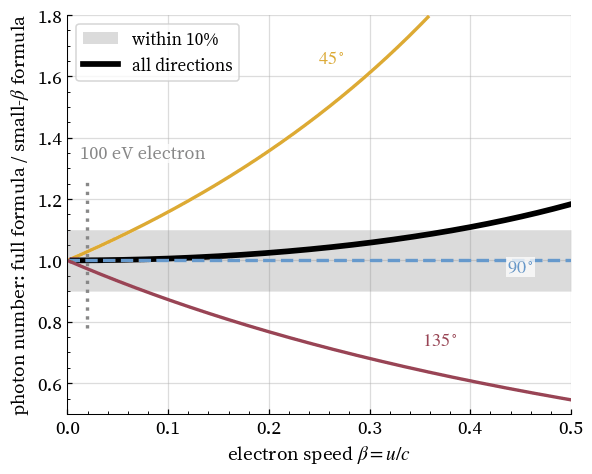

**Exercise.** An electron moving at constant velocity carries a cloud of virtual low-energy photons. For slow electrons, a simple formula gives their number per solid angle as proportional to $\beta^2\sin^2\theta$, where $\theta$ is the angle between photon momentum and electron velocity. The figure compares it with the full soft-photon formula, which neglects recoil. Both use the same photon-energy window, so its limits cancel in the ratio.

You can tolerate a 10% error.

1. Up to what speed may you use the simple formula for the total photon number?
2. Up to what speed may you use it for detailed counts at both 45° and 135°?
3. Use the coloured curves at $\beta=0.2$ to explain the difference between the two limits.

**Solution.**

1. The black curve leaves the grey band through its upper edge at $\beta\approx0.39$, a kinetic energy of roughly 40 keV.

2. The yellow curve leaves first, at $\beta\approx0.07$, or a little over 1 keV. The dark red curve follows shortly after, through the lower edge. The yellow curve therefore sets the limit.

3. At $\beta=0.2$, the yellow curve reads about 1.36 and the dark red one about 0.77. Average them with equal weights, because $\sin^2\theta$ is the same at both angles. The mean is only about 1.06: the backward deficit cancels most of the forward excess. The black curve lies lower still, because directions near 90° carry the most photons and need little correction.

The full formula divides the simple one by $(1-\beta\cos\theta)^2$. For small $\beta$, the ratio is

$$1+2\beta\cos\theta+3\beta^2\cos^2\theta+\dots$$

The linear term cancels between opposite directions. Weighted by $\sin^2\theta$, the average of $\cos^2\theta$ is $1/5$, so the total is off by only about $0.6\,\beta^2$.

**Range of use.** For totals, the simple formula serves up to $\beta\approx0.39$. For 10% accuracy in every direction, the strictest case is nearly straight ahead: $1/(1-\beta)^2=1.1$ gives $\beta\approx0.047$. The 100 eV electron meets both requirements.